# Appendix A. Inferring path-delay statistics from the slowest sense path of a memory array

## A.1 Model and data

Consider a model memory in which each column has one sense path. On a given die the delay of column $i$ is

$$T_i = m + G + sZ_i . \tag{A1}$$

Here $m$ is the nominal delay, the $Z_i$ are independent standard Gaussian variables, and $s>0$ is the spread from column to column. The offset $G$ is shared by all columns of one die. It is Gaussian with zero mean and standard deviation $g$, and it is independent of the $Z_i$. Different dies are independent.

The sense paths are taken to set the clock with no added overhead, so the shortest period at which an array works is its largest $T_i$. The clock-period penalty $P$ is defined as the mean of this period over dies, minus $m$.

Each die carries an array of $N$ = 10⁶ columns and a separate test block of $n$ = 1000 columns. The two have no column in common, and both obey (A1) with the same $m$, $s$ and $G$. Let $A$ be the slowest delay in the array, $B$ the slowest delay in the block, and $D=A-B$ their difference on one die.

The table gives sample statistics for $K$ = 400 dies, with sample variances defined by the divisor $K-1$. The values were made for this exercise and are rounded to a step of $q$ = 0.1 ps. The individual readings are taken to be free of instrument noise.

| Statistic | Symbol | Value (ps) |
|---|---|---|
| Mean slowest delay of the array | $\bar A$ | 497.4 |
| Mean slowest delay of the block | $\bar B$ | 464.6 |
| Standard deviation of $A$ | $S_A$ | 7.9 |
| Standard deviation of $D$ | $S_D$ | 8.4 |

The problem is to infer $m$, $s$, $g$ and $P$ with their errors, and to predict the period of a larger array of $N'$ = 1.6 × 10⁷ columns.

## A.2 The largest of many Gaussian delays

Let $\varphi$ and $\Phi$ be the standard Gaussian density and distribution function, and put $Q=1-\Phi$. The largest of $k$ variables $Z_i$, denoted $X_k$, lies below $x$ when each of them does. By independence its distribution function is $\Phi(x)^k$, and its density is

$$p_k(x)=k\,\varphi(x)\,\Phi(x)^{k-1}. \tag{A2}$$

Write $\mu_k$ for its mean and $v_k=\sigma_k^2$ for its variance. With angle brackets denoting expectation, its third and fourth cumulants are

$$c_{3,k}=\langle (X_k-\mu_k)^3\rangle,\qquad c_{4,k}=\langle (X_k-\mu_k)^4\rangle-3v_k^2 .$$

To find the behaviour at large $k$, define a threshold $a_k$ by $kQ(a_k)=1$. For large $x$ the Gaussian tail is $Q(x)=[\varphi(x)/x]\,[1+O(x^{-2})]$. At fixed $y$ it follows that $Q(a_k+y/a_k)/Q(a_k)\to e^{-y}$, and therefore

$$\Pr\{a_k(X_k-a_k)\le y\}=\left[1-\frac{e^{-y}+o(1)}{k}\right]^k\longrightarrow \exp(-e^{-y}). \tag{A3}$$

The limit is the Gumbel law. The substitution $u=e^{-y}$ gives its moment-generating function as $\int_0^\infty u^{-t}e^{-u}\,du=\Gamma(1-t)$ for $t<1$. Since $\ln\Gamma(1-t)=\gamma t+\pi^2t^2/12+\dots$, its mean is Euler's constant $\gamma$ and its variance is $\pi^2/6$. The Gaussian has finite moments of all orders, so by Pickands' moment-convergence theorem the moments of $a_k(X_k-a_k)$ tend to those of the Gumbel law.

The logarithm of the condition $kQ(a_k)=1$ reads

$$\tfrac12a_k^2+\ln a_k+\tfrac12\ln 2\pi=\ln k+o(1).$$

With $\ell_k=\sqrt{2\ln k}$, this implies $a_k/\ell_k\to1$ and then $a_k^2=\ell_k^2-\ln(4\pi\ln k)+o(1)$. Taking the square root, adding the Gumbel mean $\gamma/a_k$ and scaling the Gumbel width by $1/a_k$ gives

$$\mu_k=\ell_k-\frac{\ln(4\pi\ln k)-2\gamma}{2\ell_k}+o(\ell_k^{-1}),\qquad \sigma_k=\frac{\pi}{\sqrt{12\ln k}}\,[1+o(1)]. \tag{A4}$$

For independent paths ($g=0$), the slowest of $N$ thus has the leading mean $m+s\sqrt{2\ln N}$ and the leading standard deviation $\pi s/\sqrt{12\ln N}$. At large $N$, adding paths lengthens the period and narrows its distribution.

The next table sets the moments obtained by numerical integration of (A2) beside the asymptotic forms. The inversion uses the integrated values.

| Quantity | $k=n$ | $k=N$ | $k=N'$ |
|---|---|---|---|
| $\mu_k$, integrated | 3.2414 | 4.8629 | 5.3862 |
| Leading mean $\ell_k$ | 3.7169 | 5.2565 | 5.7599 |
| Mean from both terms of (A4) | 3.2718 | 4.8758 | 5.3966 |
| $\sigma_k$, integrated | 0.3514 | 0.2480 | 0.2262 |
| Leading width $\pi/\sqrt{12\ln k}$ | 0.3451 | 0.2440 | 0.2227 |
| $c_{3,k}$, integrated | 0.0341 | 0.0144 | 0.0113 |
| $c_{4,k}$, integrated | 0.0166 | 0.00601 | 0.00444 |

## A.3 Inversion

By (A1), $A=m+G+sX_N$ and $B=m+G+sX_n$, where $G$, $X_N$ and $X_n$ are independent. Define $\Delta=\mu_N-\mu_n$ and $w=v_N+v_n$, whose values are 1.621 and 0.1850. The means and variances are

$$\begin{aligned}\langle A\rangle&=m+s\mu_N, & \operatorname{Var}A&=g^2+s^2v_N,\\ \langle B\rangle&=m+s\mu_n, & \operatorname{Var}B&=g^2+s^2v_n,\\ \langle D\rangle&=s\Delta, & \operatorname{Var}D&=s^2w,\end{aligned} \tag{A5}$$

and the shared offset gives $\operatorname{Cov}(A,B)=g^2$.

The mean and variance of $A$ supply two equations for three unknowns, and the mean of $B$ supplies the third. Replacing these moments by their sample values gives the estimates, marked by hats:

$$\hat s=\frac{\bar A-\bar B}{\Delta},\qquad \hat m=\frac{\mu_N\bar B-\mu_n\bar A}{\Delta},\qquad \hat g^2=S_A^2-v_N\hat s^2 . \tag{A6}$$

A solution with positive $\hat s$ and $\hat g$ exists when $\bar A>\bar B$ and $S_A>\sigma_N\hat s$. The data meet both conditions and give $\hat s$ = 20.23 ps, $\hat m$ = 399.0 ps and $\hat g$ = 6.10 ps. The statistic $S_D$ does not enter (A6) and remains available as a test of the model.

## A.4 Propagation of errors

### Sampling errors of the means

The estimates $\hat s$ and $\hat m$ are linear in the sample means and hence unbiased. For any constants $\alpha$ and $\beta$, (A5) and the independence of the dies give

$$\operatorname{Var}(\alpha\bar A+\beta\bar B)=\frac{(\alpha+\beta)^2g^2+s^2(\alpha^2v_N+\beta^2v_n)}{K}. \tag{A7}$$

For $\hat s$ the coefficients are $\alpha=-\beta=1/\Delta$, so the die offset drops out. For $\hat m$ they are $\alpha=-\mu_n/\Delta$ and $\beta=\mu_N/\Delta$, which add to one. Inserting these pairs in (A7), and in the corresponding bilinear form for the covariance, yields

$$\begin{aligned}\operatorname{Var}\hat s&=\frac{s^2w}{K\Delta^2},\\ \operatorname{Var}\hat m&=\frac1K\left[g^2+\frac{s^2(\mu_n^2v_N+\mu_N^2v_n)}{\Delta^2}\right],\\ \operatorname{Cov}(\hat m,\hat s)&=-\frac{s^2(\mu_nv_N+\mu_Nv_n)}{K\Delta^2}.\end{aligned} \tag{A8}$$

All error formulas are evaluated at the estimated parameters, and each quoted ± is one standard error. The standard errors are 0.27 ps for $\hat s$ and 1.2 ps for $\hat m$, with a correlation coefficient of -0.95. The correlation is negative because $\hat m$ is the intercept at $\mu=0$ of a line of slope $\hat s$ drawn through two points at positive $\mu$.

### Sampling errors of the variances

Both $\hat g^2$ and the test residual $\rho=S_D^2-w\hat s^2$ have the form $S_Y^2-b\hat s^2$, where $Y$ is $A$ or $D$ and $b$ is a constant. For $K$ independent dies, the sampling identities for an unbiased variance are

$$\operatorname{Var}S_Y^2=\frac{2(\operatorname{Var}Y)^2}{K-1}+\frac{s^4\lambda_4}{K},\qquad \operatorname{Cov}(S_Y^2,\bar D)=\frac{s^3\lambda_3}{K}.$$

Here $\bar D=\bar A-\bar B$, the quantity $s^4\lambda_4$ is the fourth cumulant of $Y$, and $s^3\lambda_3=\langle(Y-\langle Y\rangle)^2(D-\langle D\rangle)\rangle$. Cumulants of independent terms add, and the Gaussian $G$ has none beyond the second. The two cases are therefore:

- For $Y=A$: $b=v_N$, $\lambda_3=c_{3,N}$ and $\lambda_4=c_{4,N}$.
- For $Y=D$: $b=w$, $\lambda_3=c_{3,N}-c_{3,n}$ and $\lambda_4=c_{4,N}+c_{4,n}$.

To first order in the fluctuations, $\delta(S_Y^2-b\hat s^2)=\delta S_Y^2-(2bs/\Delta)\,\delta\bar D$. Squaring and averaging gives

$$\operatorname{Var}(S_Y^2-b\hat s^2)=\frac{2(\operatorname{Var}Y)^2}{K-1}+\frac{s^4}{K}\left[\lambda_4-\frac{4b\lambda_3}{\Delta}+\frac{4b^2w}{\Delta^2}\right]. \tag{A9}$$

For $Y=A$ this yields $\hat g^2$ = (37.2 ± 4.6) ps². Through $\delta\hat g=\delta(\hat g^2)/2\hat g$, the standard error of $\hat g$ is 0.38 ps.

For $Y=D$ the model predicts a standard deviation $\hat s\sqrt w$ of 8.70 ps, against the datum of 8.4 ps. The residual is $\rho$ = (-5.1 ± 6.8) ps², which lies within one standard error of zero. The spread $s$ inferred from the shift of the means thus also accounts for the width of $D$.

### Rounding and mismatch

Rounding moves each datum by at most $q/2$. Taking the least favourable signs in (A6) gives the following bounds, the last to first order in $q$:

$$|\delta\hat s|\le\frac q\Delta,\qquad |\delta\hat m|\le\frac{q(\mu_N+\mu_n)}{2\Delta},\qquad |\delta\hat g|\le\frac q{\hat g}\left(\frac{S_A}{2}+\frac{v_N\hat s}{\Delta}\right). \tag{A10}$$

Each bound is less than a third of the corresponding standard error:

| Parameter | Estimate (ps) | Standard error (ps) | Rounding bound (ps) |
|---|---|---|---|
| $m$ | 399.0 | 1.2 | 0.25 |
| $s$ | 20.23 | 0.27 | 0.06 |
| $g$ | 6.10 | 0.38 | 0.08 |

Suppose next that the nominal delay of the block exceeds that of the array by $\varepsilon$. By (A6), $\hat s$ then shifts by $-\varepsilon/\Delta$ and $\hat m$ by $\mu_N\varepsilon/\Delta$, whatever the number of dies. The shift of $\hat s$ equals its standard error when $|\varepsilon|=s\sqrt{w/K}$, which is 0.43 ps.

### Errors from a simplified forward model

If $\mu_k$ is replaced by the leading term $\ell_k$ in (A6), the same data give $s$ = 21.3 ps and $m$ = 385.4 ps. This value of $m$ lies 11 standard errors below $\hat m$, so at the precision of these data the leading term cannot replace the integrated mean.

If instead the block is ignored and $g$ is set to zero, (A5) gives $s=S_A/\sigma_N$ and $m=\bar A-(\mu_N/\sigma_N)S_A$. Any excess in the width is then carried into $m$ with the factor $\mu_N/\sigma_N$, which is 19.6 here and by (A4) grows asymptotically as $(2\sqrt6/\pi)\ln N$. This route yields $s$ = 31.9 ps and $m$ = 342.5 ps. It predicts a mean difference $s\Delta$ of 51.7 ps, whereas the data give $\bar D$ = (32.8 ± 0.4) ps, so the test block rejects it.

The curves of the three inversions meet at the array mean $\bar A$ but fan out toward $k=1$, where each ends at its own value of $m$: 399.0 ps with the integrated means, 385.4 ps with the leading term and 342.5 ps with $g=0$. Each shows the mean slowest delay of $k$ columns, $m+s\mu_k$ or for the leading term $m+s\ell_k$, with $m$ and $s$ fixed at the values that inversion gives. The leading-term curve passes through both data points, so the two means alone cannot reveal its error, whereas the $g=0$ curve falls 18.9 ps below the block mean $\bar B$.

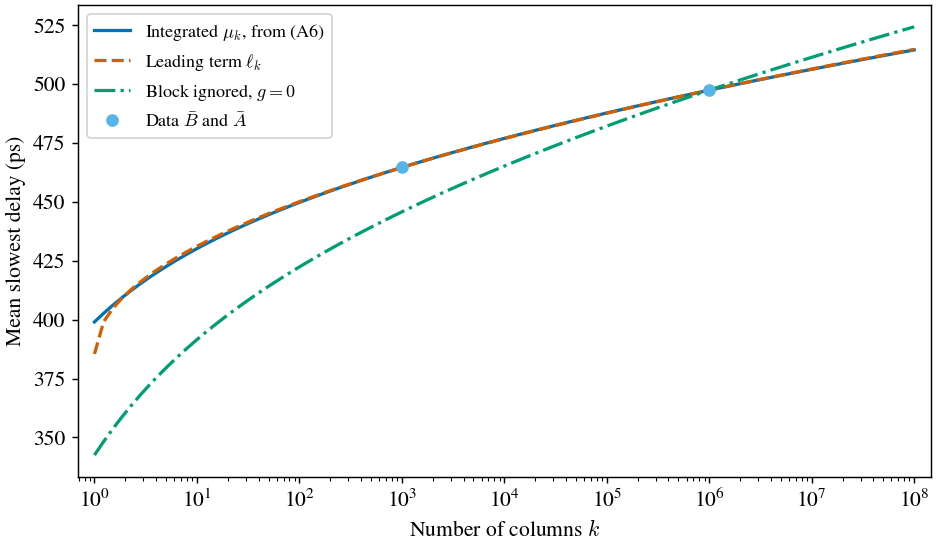

## A.5 The penalty and its growth with array size

The penalty is $P=s\mu_N$, and its standard error is $\mu_N$ times that of $\hat s$. The data give $\hat P$ = (98.4 ± 1.3) ps, or 24.7 percent of the nominal delay.

A single path has the standard deviation $\sqrt{g^2+s^2}$, estimated as 21.1 ps, while the slowest path of the array has 7.9 ps. Taking the maximum reduces the independent part from $s$ to $s\sigma_N$, or 5.02 ps, and leaves the shared part $g$ unchanged.

For an array of $N'$ columns that obeys (A1) with the same parameters, the predicted mean period is

$$\hat m+\hat s\mu_{N'}=(1+r)\bar A-r\bar B,\qquad r=\frac{\mu_{N'}-\mu_N}{\Delta}. \tag{A11}$$

Here $r$ = 0.323, and (A7) with $\alpha=1+r$ and $\beta=-r$ gives a mean period of (508.0 ± 0.5) ps. Its error is smaller than that of $\hat m$, because the anticorrelated errors of $\hat m$ and $\hat s$ partly cancel in (A11).

The larger array is slower on average by 10.6 ps, and its standard deviation $\sqrt{g^2+s^2v_{N'}}$ falls to 7.6 ps. By (A4), this standard deviation tends to $g$ as the number of columns grows, while the mean period increases without bound.

The fraction of dies on which an array of $k$ columns works at a fixed period $T$ is the average over $G$ of $\Phi[(T-m-G)/s]^k$. Since $0<\Phi<1$, this fraction decreases with $k$ at every $T$. Within the model, the narrower distribution of a larger array therefore comes with a lower timing yield at any fixed clock period.